Dear colleague,

A spin $\tfrac12$ that is turned once about an axis comes back with the opposite sign, and a second turn restores it. I derive this for you from the algebra of the Pauli matrices, by constructing a map from SU(2) onto SO(3) that preserves products and sends two matrices to each rotation. I then follow the sign through the Schr\"odinger equation for a model of a ground-state Na atom in a slowly rotated magnetic field.

\paragraph{Premises and conventions.}
SU(2) is the group of complex $2\times2$ matrices with $U^\dagger U=1$ and $\det U=1$. SO(3) is the group of real $3\times3$ matrices with $R^{T}R=1$ and $\det R=1$. The symbol $1$ also stands for the unit matrix. Rotations are active: the right-handed axes stay fixed, the vectors move, and a positive angle is counterclockwise as seen from the tip of the rotation axis. A spinor is a two-component complex column $\psi$ that transforms as $\psi\to U\psi$, and the spin operator is $\mathbf S=\hbar\boldsymbol\sigma/2$. The indices $i,j,k$ run over $x,y,z$ and are summed when repeated. The Pauli matrices
\begin{equation}
\sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad
\sigma_y=\begin{pmatrix}0&-i\\i&0\end{pmatrix},\quad
\sigma_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix}
\end{equation}
are Hermitian and traceless, and multiplying them out gives $\sigma_i\sigma_j=\delta_{ij}+i\epsilon_{ijk}\sigma_k$. For real vectors $\mathbf r$ and $\mathbf v$ this reads
\begin{equation}\label{eq:product}
(\mathbf r\cdot\boldsymbol\sigma)(\mathbf v\cdot\boldsymbol\sigma)
=\mathbf r\cdot\mathbf v+i(\mathbf r\times\mathbf v)\cdot\boldsymbol\sigma .
\end{equation}
The commutator of the two factors is therefore $2i(\mathbf r\times\mathbf v)\cdot\boldsymbol\sigma$, their anticommutator is $2\,\mathbf r\cdot\mathbf v$, and $\mathrm{Tr}(\sigma_i\sigma_j)=2\delta_{ij}$.

\paragraph{Step 1. The elements of SU(2).}
For a matrix of unit determinant with first row $(\alpha,\beta)$ and second row $(\gamma,\delta)$, the inverse has rows $(\delta,-\beta)$ and $(-\gamma,\alpha)$. Equating the inverse to the adjoint gives $\delta=\alpha^*$ and $\gamma=-\beta^*$, and the determinant becomes $|\alpha|^2+|\beta|^2=1$. Put $\alpha=a_0-ia_z$ and $\beta=-a_y-ia_x$, with $a_0$ and $\mathbf a$ real. Then
\begin{equation}\label{eq:quat}
U=a_0-i\,\mathbf a\cdot\boldsymbol\sigma,\qquad a_0^2+|\mathbf a|^2=1 ,
\end{equation}
and conversely every such matrix lies in SU(2). The constraint lets us write $a_0=\cos(\varphi/2)$ and $\mathbf a=\mathbf n\sin(\varphi/2)$, with $0\le\varphi\le2\pi$ and a unit vector $\mathbf n$, which is arbitrary when $\mathbf a=0$. Every element thus has the form
\begin{equation}\label{eq:U}
U(\mathbf n,\varphi)=\cos\frac{\varphi}{2}-i(\mathbf n\cdot\boldsymbol\sigma)\sin\frac{\varphi}{2}
=\exp\Bigl(-\frac{i\varphi}{2}\,\mathbf n\cdot\boldsymbol\sigma\Bigr).
\end{equation}
The second equality holds because $(\mathbf n\cdot\boldsymbol\sigma)^2=1$ by (\ref{eq:product}), so that the even terms of the exponential series sum to the cosine and the odd terms to the sine term. From here on I let $\varphi$ take any real value.

\paragraph{Step 2. From a matrix $U$ to a matrix $R$.}
A traceless Hermitian $2\times2$ matrix is fixed by one real diagonal entry and one complex off-diagonal entry. It can therefore be written with a unique real vector $\mathbf r=(x,y,z)$ as
\begin{equation}\label{eq:X}
X=\mathbf r\cdot\boldsymbol\sigma=\begin{pmatrix}z&x-iy\\x+iy&-z\end{pmatrix},
\qquad r_i=\tfrac12\mathrm{Tr}(\sigma_iX).
\end{equation}
The matrix $UXU^\dagger$ is again Hermitian, and it is traceless because the trace is cyclic and $U^\dagger U=1$. It belongs to another real vector, which depends linearly on $\mathbf r$. This defines a real $3\times3$ matrix $R=R(U)$ through
\begin{equation}\label{eq:action}
U(\mathbf r\cdot\boldsymbol\sigma)U^\dagger=(R\mathbf r)\cdot\boldsymbol\sigma .
\end{equation}
Take for $\mathbf r$ the unit vector $\mathbf e_j$, so that $U\sigma_jU^\dagger=R_{kj}\sigma_k$. Multiplying by $\sigma_i$ and taking the trace isolates one element:
\begin{equation}\label{eq:R}
R_{ij}=\tfrac12\mathrm{Tr}\bigl(\sigma_iU\sigma_jU^\dagger\bigr).
\end{equation}

\paragraph{Step 3. $R$ lies in SO(3).}
Let $X$, $Y$ and $Z$ be the matrices that belong to the vectors $\mathbf r$, $\mathbf v$ and $\mathbf w$. Applying (\ref{eq:product}) once for two factors and twice for three gives
\begin{equation}
\mathrm{Tr}(XY)=2\,\mathbf r\cdot\mathbf v,\qquad
\mathrm{Tr}(XYZ)=2i\,(\mathbf r\times\mathbf v)\cdot\mathbf w .
\end{equation}
Neither trace changes when each factor is conjugated with $U$, since the adjacent factors $U^\dagger U$ cancel. The first identity then says that $R$ preserves all scalar products, so $R^TR=1$. The second says that $R$ preserves all triple products. A linear map multiplies a triple product by its determinant, so $\det R=+1$.

\paragraph{Step 4. The map preserves products.}
For $U$ and $V$ in SU(2), apply (\ref{eq:action}) first to $V$ and then to $U$:
\begin{equation}
UV(\mathbf r\cdot\boldsymbol\sigma)V^\dagger U^\dagger
=U\bigl[(R(V)\mathbf r)\cdot\boldsymbol\sigma\bigr]U^\dagger
=\bigl(R(U)R(V)\mathbf r\bigr)\cdot\boldsymbol\sigma .
\end{equation}
By definition the left side is $(R(UV)\mathbf r)\cdot\boldsymbol\sigma$. Since $\mathbf r$ is arbitrary and a matrix determines its vector uniquely,
\begin{equation}\label{eq:hom}
R(UV)=R(U)R(V).
\end{equation}
The map is a homomorphism. In particular $R(1)=1$ and $R(U^\dagger)=R(U)^T$, from which $U^\dagger\sigma_iU=R_{ij}\sigma_j$. When the spinor changes to $U\psi$, the mean spin that you measure therefore changes from $\langle\mathbf S\rangle$ to $R\langle\mathbf S\rangle$.

\paragraph{Step 5. The axis and the angle.}
Abbreviate $c=\cos(\varphi/2)$, $s=\sin(\varphi/2)$ and $K=\mathbf n\cdot\boldsymbol\sigma$. Expanding the product gives
\begin{equation}
UXU^\dagger=(c-isK)X(c+isK)=c^2X-ics\,[K,X]+s^2KXK .
\end{equation}
The commutator is $[K,X]=2i(\mathbf n\times\mathbf r)\cdot\boldsymbol\sigma$. The anticommutator gives $XK=2\,\mathbf n\cdot\mathbf r-KX$, and with $K^2=1$ it follows that $KXK=2(\mathbf n\cdot\mathbf r)K-X$. Hence
\begin{equation}
UXU^\dagger=\bigl[(c^2-s^2)\,\mathbf r+2cs\,\mathbf n\times\mathbf r
+2s^2(\mathbf n\cdot\mathbf r)\,\mathbf n\bigr]\cdot\boldsymbol\sigma .
\end{equation}
The identities $c^2-s^2=\cos\varphi$, $2cs=\sin\varphi$ and $2s^2=1-\cos\varphi$ turn this into
\begin{equation}\label{eq:rod}
R\mathbf r=\mathbf r\cos\varphi+(\mathbf n\times\mathbf r)\sin\varphi
+(\mathbf n\cdot\mathbf r)\,\mathbf n\,(1-\cos\varphi).
\end{equation}
A vector along $\mathbf n$ is unchanged. A vector perpendicular to $\mathbf n$ goes into $\mathbf r\cos\varphi+(\mathbf n\times\mathbf r)\sin\varphi$, where $\mathbf n\times\mathbf r$ has the length of $\mathbf r$ and lies a quarter turn ahead of it. Thus $R$ is the rotation by $\varphi$ about $\mathbf n$, which I denote by $R(\mathbf n,\varphi)$. The half angle in $U$ has become the full angle in $R$ because $U$ enters (\ref{eq:action}) twice.

\paragraph{Step 6. The map is onto.}
Let $Q$ be any element of SO(3). Using $\det Q^T=1$, the invariance of a determinant under transposition, and the odd dimension, we have
\begin{equation}
\det(Q-1)=\det\bigl[Q^T(Q-1)\bigr]=\det(1-Q^T)=-\det(Q-1).
\end{equation}
This determinant vanishes, so there is a real unit vector with $Q\mathbf n=\mathbf n$. Because $Q$ preserves scalar products, it maps the plane perpendicular to $\mathbf n$ into itself. Choose a unit vector $\mathbf u_1$ in that plane and set $\mathbf u_2=\mathbf n\times\mathbf u_1$. The image of $\mathbf u_1$ is a unit vector in the plane, and the image of $\mathbf u_2$ is a unit vector in the plane perpendicular to the first image. For some angle $\varphi$, therefore,
\begin{equation}
Q\mathbf u_1=\mathbf u_1\cos\varphi+\mathbf u_2\sin\varphi,\qquad
Q\mathbf u_2=\pm(-\mathbf u_1\sin\varphi+\mathbf u_2\cos\varphi).
\end{equation}
The condition $\det Q=1$ selects the upper sign. Then $Q$ agrees with (\ref{eq:rod}) on the basis $\mathbf u_1,\mathbf u_2,\mathbf n$, and so it is the image of $U(\mathbf n,\varphi)$. Every rotation is reached.

\paragraph{Step 7. The kernel.}
The kernel consists of the matrices $U$ with $R(U)=1$. By (\ref{eq:action}) these satisfy $U\sigma_jU^\dagger=\sigma_j$, that is, they commute with all three Pauli matrices. In the form (\ref{eq:quat}) the condition is
\begin{equation}
[U,\sigma_j]=2(\mathbf a\times\mathbf e_j)\cdot\boldsymbol\sigma=0
\qquad\text{for } j=x,y,z .
\end{equation}
A vector whose cross product with each coordinate axis vanishes is zero. Hence $\mathbf a=0$ and $a_0=\pm1$. Both $+1$ and $-1$ do commute with the Pauli matrices, so the kernel is $\{+1,-1\}$.

Now suppose that $R(U)=R(V)$. By (\ref{eq:hom}), $R(U^\dagger V)=1$, so $U^\dagger V=\pm1$ and $V=\pm U$. Conversely, (\ref{eq:R}) is unchanged when $U$ is replaced by $-U$. Each rotation thus has two preimages, $U$ and $-U$, and the isomorphism theorem for groups gives
\begin{equation}\label{eq:result}
\mathrm{SO}(3)\cong\mathrm{SU}(2)/\{+1,-1\}.
\end{equation}

\paragraph{Step 8. One turn and two turns.}
Adding $2\pi$ to $\varphi$ leaves (\ref{eq:rod}) unchanged. It adds $\pi$ to the half angle in (\ref{eq:U}), which reverses both the cosine and the sine:
\begin{equation}\label{eq:sign}
U(\mathbf n,\varphi+2\pi)=-U(\mathbf n,\varphi),\qquad
U(\mathbf n,\varphi+4\pi)=U(\mathbf n,\varphi).
\end{equation}
Moreover, $U(\mathbf n,\varphi)=1$ requires $\cos(\varphi/2)=1$, so that $\varphi$ is an integer multiple of $4\pi$. The smallest positive angle of rotation that acts as the identity on spinors is $4\pi$.

You cannot remove the minus sign by choosing differently between $U$ and $-U$. Two continuous choices along the same path of rotations differ by a factor $\pm1$ that is itself continuous, and hence constant. The choice that starts at $+1$ for $\varphi=0$ is therefore (\ref{eq:U}), and it arrives at $-1$ after one turn. Giving up continuity does not yield a choice that preserves products either. A half turn about $\mathbf n$ squares to the identity rotation, whereas both of its preimages, $\mp i\,\mathbf n\cdot\boldsymbol\sigma$, square to $-1$.

\paragraph{Double groups and a selection rule.}
Let $G$ be a finite group of proper rotations. By (\ref{eq:hom}) and (\ref{eq:result}), the preimages of its elements form a group of twice its order, the double group of $G$. The element $-1$ commutes with all the others. In an irreducible complex representation $D$, Schur's lemma therefore makes $D(-1)$ a multiple $\eta$ of the unit matrix, and $(-1)^2=1$ requires $\eta=\pm1$. If $\eta=+1$, then $D(-U)=D(U)$, and $D$ is a representation of $G$ itself. If $\eta=-1$, then $D(-U)=-D(U)$, and $D$ is called a spinor representation.

Let the double group act unitarily on states $|a\rangle$ and $|b\rangle$ with signs $\eta_a$ and $\eta_b$, and let $O$ be an operator that is unchanged by a $2\pi$ rotation. Any component of a vector operator qualifies, because $R(-1)=1$. Applying the rotation to both states and to the operator gives $\langle a|O|b\rangle=\eta_a\eta_b\langle a|O|b\rangle$. The matrix element therefore vanishes between states of opposite $\eta$.

\paragraph{The model atom in a rotating field.}
I model the ground-state Na atom as one electron in an s orbital outside a core without angular momentum. Its magnetic moment is $-g\mu_B\mathbf S/\hbar$, with $\mu_B$ the Bohr magneton and an assumed $g=2$. The model has no nuclear spin, and this premise enters the sign. A spin $I$ transforms as the symmetric part of a product of $2I$ spinors, each of which contributes $-1$ per turn. Turning such a nucleus together with the electron gives $(-1)^{2I+1}$, which is $+1$ for an assumed $I=1.5$. The results below are thus those of the model's single electron spin.

Let a uniform field of constant magnitude $B$ start along $\mathbf e_x$ and turn about $\mathbf e_z$ at the angular frequency $\Omega>0$. Its direction is $\mathbf b(t)=R(\mathbf e_z,\Omega t)\,\mathbf e_x$. With $U_t=U(\mathbf e_z,\Omega t)$, equation (\ref{eq:action}) puts the Zeeman Hamiltonian in the form
\begin{equation}
H(t)=\frac{\hbar\omega}{2}\,\mathbf b(t)\cdot\boldsymbol\sigma
=\frac{\hbar\omega}{2}\,U_t\sigma_xU_t^\dagger,\qquad
\omega=\frac{g\mu_BB}{\hbar}.
\end{equation}
Substitute $\psi=U_t\chi$ in $i\hbar\dot\psi=H\psi$. Since $i\dot U_t=(\Omega/2)U_t\sigma_z$, the new spinor obeys an equation with constant coefficients,
\begin{equation}
i\dot\chi=\tfrac12(\omega\sigma_x-\Omega\sigma_z)\chi
=\frac{\Lambda}{2}(\mathbf m\cdot\boldsymbol\sigma)\chi ,
\end{equation}
where $\Lambda=\sqrt{\omega^2+\Omega^2}$ and $\mathbf m=(\omega,0,-\Omega)/\Lambda$ is a unit vector. The exponential in (\ref{eq:U}) solves it for any initial spinor $\psi_0$:
\begin{equation}\label{eq:solution}
\psi(t)=U(\mathbf e_z,\Omega t)\,U(\mathbf m,\Lambda t)\,\psi_0 .
\end{equation}
After $N$ full turns, at $t_N=2\pi N/\Omega$, the Hamiltonian is back at its initial value, while the first factor in (\ref{eq:solution}) equals $(-1)^N$ by (\ref{eq:sign}).

An overall sign cancels from every expectation value, so you need a reference to detect it. Prepare the normalized lower Zeeman state, $\sigma_x\psi_0=-\psi_0$, and split the atomic wave equally between two arms. In one arm the field turns. In the other it has the same magnitude and stays along $\mathbf e_x$, so that $\psi_{\rm ref}(t)=e^{i\omega t/2}\psi_0$. I assume that splitting and recombination do not act on the spin and that the arms have no other phase difference. The output port that is bright for identical arms then carries the spinor $(\psi_{\rm ref}+\psi)/2$, and the probability of finding the atom there is
\begin{equation}\label{eq:P}
P_N=\tfrac12\bigl(1+\mathrm{Re}\,A_N\bigr),\qquad
A_N=\psi_{\rm ref}^\dagger(t_N)\,\psi(t_N).
\end{equation}
In the state $\psi_0$ the mean of $\sigma_x$ is $-1$ and that of $\sigma_z$ is zero, so the mean of $\mathbf m\cdot\boldsymbol\sigma$ is $-\omega/\Lambda$. Equations (\ref{eq:U}) and (\ref{eq:solution}) give
\begin{equation}\label{eq:A}
A_N=(-1)^Ne^{-i\omega t_N/2}\Bigl[\cos\frac{\Lambda t_N}{2}
+i\,\frac{\omega}{\Lambda}\sin\frac{\Lambda t_N}{2}\Bigr].
\end{equation}

To define slow rotation, put $\varepsilon=\Omega/\omega$. The bracket in (\ref{eq:A}) equals $e^{i\Lambda t_N/2}-i(1-\omega/\Lambda)\sin(\Lambda t_N/2)$. Its first term combines with the exponential in front to give $e^{i\theta_N}$, where
\begin{equation}
\theta_N=\frac{(\Lambda-\omega)t_N}{2}
=\pi N\,\frac{\sqrt{1+\varepsilon^2}-1}{\varepsilon}.
\end{equation}
The inequality $\sqrt{1+\varepsilon^2}\le1+\varepsilon^2/2$ gives both $\theta_N\le\pi N\varepsilon/2$ and $1-\omega/\Lambda\le\varepsilon^2/2$. With $|e^{i\theta_N}-1|\le\theta_N$ and the triangle inequality, we obtain
\begin{equation}\label{eq:bound}
\bigl|A_N-(-1)^N\bigr|\le\frac{\pi N\varepsilon}{2}+\frac{\varepsilon^2}{2}.
\end{equation}
As $\varepsilon\to0$ at fixed $N$, the Larmor phases of the two arms cancel and the overlap tends to $(-1)^N$, the kernel element reached after $N$ turns.

\paragraph{Numerical illustration.}
Take $B=0.01$~mT and $\Omega/2\pi=10$~kHz, so that one turn lasts 0.100~ms. The model atom has the Larmor frequency $\omega/2\pi=280$~kHz, and $\varepsilon=0.0357$. The residual phases after one and two turns are $\theta_1=0.0561$~rad and $\theta_2=0.112$~rad. By (\ref{eq:bound}), $A_1$ lies within 0.0568 of $-1$, and $A_2$ lies within 0.113 of $+1$. Evaluating (\ref{eq:A}) gives
\begin{equation}
\mathrm{Re}\,A_1=-0.9984,\qquad \mathrm{Re}\,A_2=0.9937.
\end{equation}
The field points along $\mathbf e_x$ in both arms at both times. Yet by (\ref{eq:P}) you find the model atom in the initially bright port with a probability of 0.0786\% after the field has turned through $2\pi$, and of 99.7\% after it has turned through $4\pi$.

One turn is compared with two in the plot, which shows $P_1$ and $P_2$ from (\ref{eq:P}) and (\ref{eq:A}) against the rotation frequency at fixed $B=0.01$ mT. Well below the Larmor frequency of 280 kHz you see the sign $(-1)^N$ alone, with the port dark after one turn and bright after two. Near that frequency the spin no longer follows the field, and far above it the spin has no time to move, so that both probabilities approach unity.

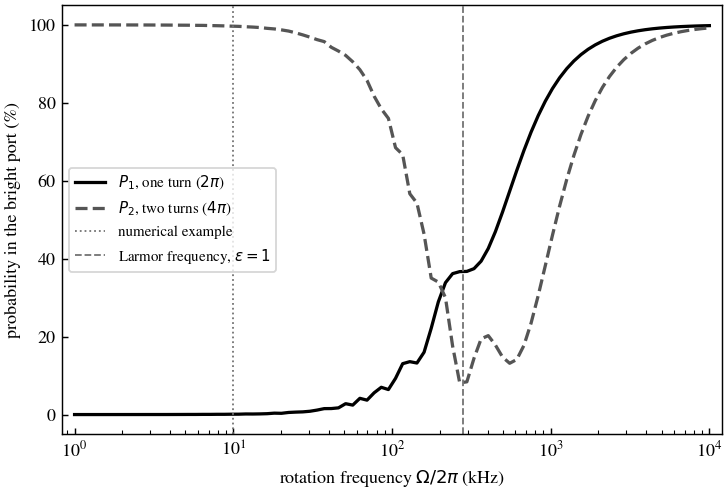

With best wishes